Two vacancies on a lattice diagonal

WRONG ATTEMPT: the value reached in this section is false.

I fill the square lattice with dimers of weight 1, each covering two neighbouring sites. W is the number of coverings with two given sites left vacant, divided by the number with none. I take it in boxes of even sides that grow around the fixed sites.

I put the vacancies on the diagonal, at (0,0) and (n,n) with n = 20. Taking out two sites deletes one row and one column of the Kasteleyn matrix K. The Fisher–Stephenson law W ≈ B/√r then applies, with B = 0.2474 (derived below) and r = n√2. I get W ≈ 0.0465. (Wrong.)

THE SYMPTOM

I try n = 1 on a 2×2 board. With opposite corners vacant, the two remaining sites do not touch, so no covering exists. Yet the law gives 0.208.

THE FAULTY LINE

"Taking out two sites deletes one row and one column."

Call (x,y) black if x+y is even and white if it is odd. Rows of K are black sites, columns are white sites. Both (0,0) and (n,n) are black, so two rows go and no column. An even-sided box has equally many sites of each colour, and each dimer covers one of each. Two missing blacks leave two whites uncovered, so W = 0 for every n ≥ 1.

MENDED DERIVATION

For a nonzero weight I move the second vacancy one step, to the white site (n+1,n).

1. Inverse matrix. I give horizontal bonds the entry 1 and vertical bonds i. In the large-box limit, K⁻¹(w,b) = P(w−b), where P(x,y) is the average of exp(i(xθ+yφ))/(2cos θ+2i cos φ) over both angles. Set σ = θ+φ and p_m = P(m+1,m). Averaging over θ at fixed σ leaves

p_m = (1/2π) ∫₀^π e^{imσ}/(1+ie^{−iσ}) dσ.

Hence p_0 = 1/4, and p_m + i p_{m−1} equals i/(πm) for odd m and 0 for even m ≠ 0. For l ≥ 0 this gives

p_{2l} = (1/π) ∫₀¹ t^{2l}/(1+t²) dt.

2. Sign string. Removing a site merges four squares into an octagon whose Kasteleyn sign is wrong. I repair both octagons by reversing the down and right bonds of the black sites (j,j), j = 1…n. Multiplying the changed matrix by K⁻¹ leaves a determinant of size n+1, with columns k = 0…n:
• row 0: p_{n−k}
• row j ≥ 1: T_{j−k}, where T_m = δ_{m0} − 2(p_m + i p_{m−1})

So T_m = −2i/(πm) for odd m and 0 for even m.

3. Splitting by parity. Let N = ⌊n/2⌋ and M = n−N. Rows j ≥ 1 link only j and k of opposite parity. Counting rows and columns forces row 0 to use a column with k ≡ n (mod 2). One block is the Cauchy determinant

C_M = |det[(2/π)/(2(a−b)+1)]|, a,b = 1…M
= ∏_{k=0}^{M−1} (k!)²/[Γ(k+½)Γ(k+3/2)].

The other block has top row p_{2c}, c = 0…N, above rows proportional to 1/(2(c−a)+1), a = 1…N. Its top-row cofactors are proportional to

q_c = binom(2c,c) binom(2N−2c,N−c)/4^N,

because the q_c are the residues of ∏_{a=1}^{N}(z−a+½)/∏_{c=0}^{N}(z−c), which vanishes at z = a−½. The c = 0 cofactor has modulus C_N, which fixes the scale.

4. The remaining sum. I need I_N = ∫₀¹ Σ_c q_c t^{2c}/(1+t²) dt. For |z| < 1,

Σ_N z^N I_N = ∫₀¹ dt/[(1+t²)√((1−z)(1−zt²))] = (π/4 + ½ arcsin z)/√(1−z²).

This is also the generating function of ½∫₀^{π/2} sin^N x dx, so I_N equals that integral. Therefore

W_n = C_M C_N · 4^N I_N/[π binom(2N,N)].

At n = 0 this is 1/4, the probability of a dimer on a given bond.

5. Large distance. Barnes's asymptotic formula gives C_M ≈ E M^{−1/4}, with E = 2^{1/12} e^{3ζ′(−1)}. The factor after C_M C_N tends to 1/(2√2), and r ≈ n√2. Thus W_n ≈ B/√r with B = 2^{−3/4}E², for vacancies of opposite colour.

The law B/√r is compared here with the exact weights for a second vacancy at (n+1,n), of opposite colour, and at (n,n), of the same colour. The first vacancy stays at (0,0), every dimer has weight 1, and n runs from 1 to 20, each pair being drawn at its own distance r. The opposite-colour weights lie close to the curve even at short distances, while the same-colour weights are all zero.

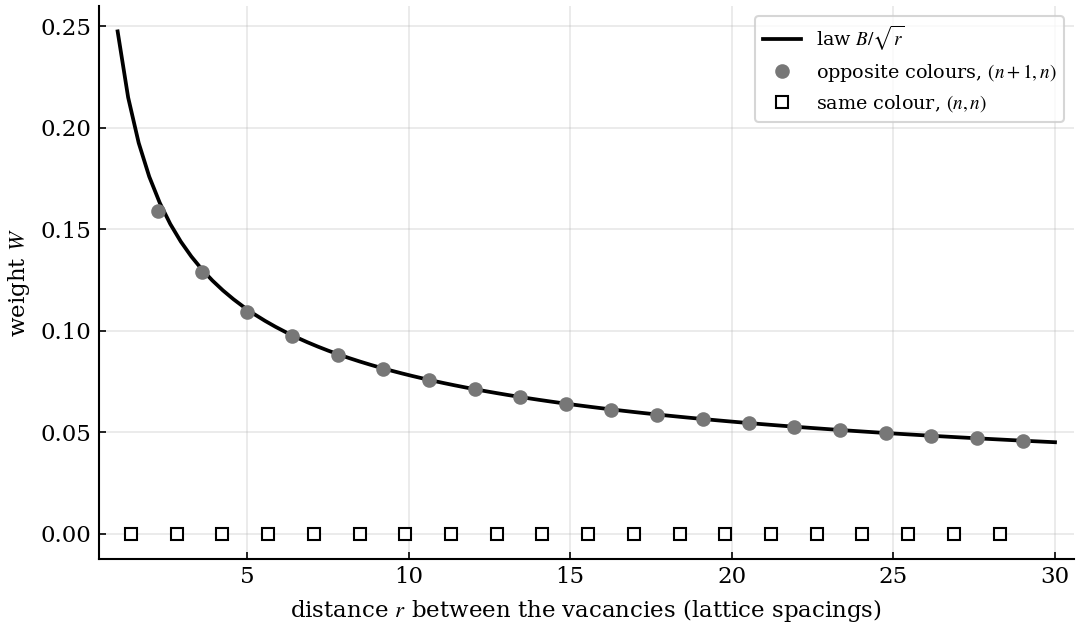

The same inverse gives dimer correlations. For horizontal dimers starting at (0,0) and (n,n), with n even and positive, the 2×2 minor gives the covariance −p_n p_{−n} = p_n². Since p_n ≈ 1/(2πn), it falls as 1/(2π²r²).

SIZE OF THE ERROR

For (0,0) and (20,20) I claimed 0.0465; the correct weight is 0. The absolute error is 0.0465, the whole of the claim, and a relative error to the true value is undefined. With the second vacancy at (21,20), the product formula gives W = 0.0459.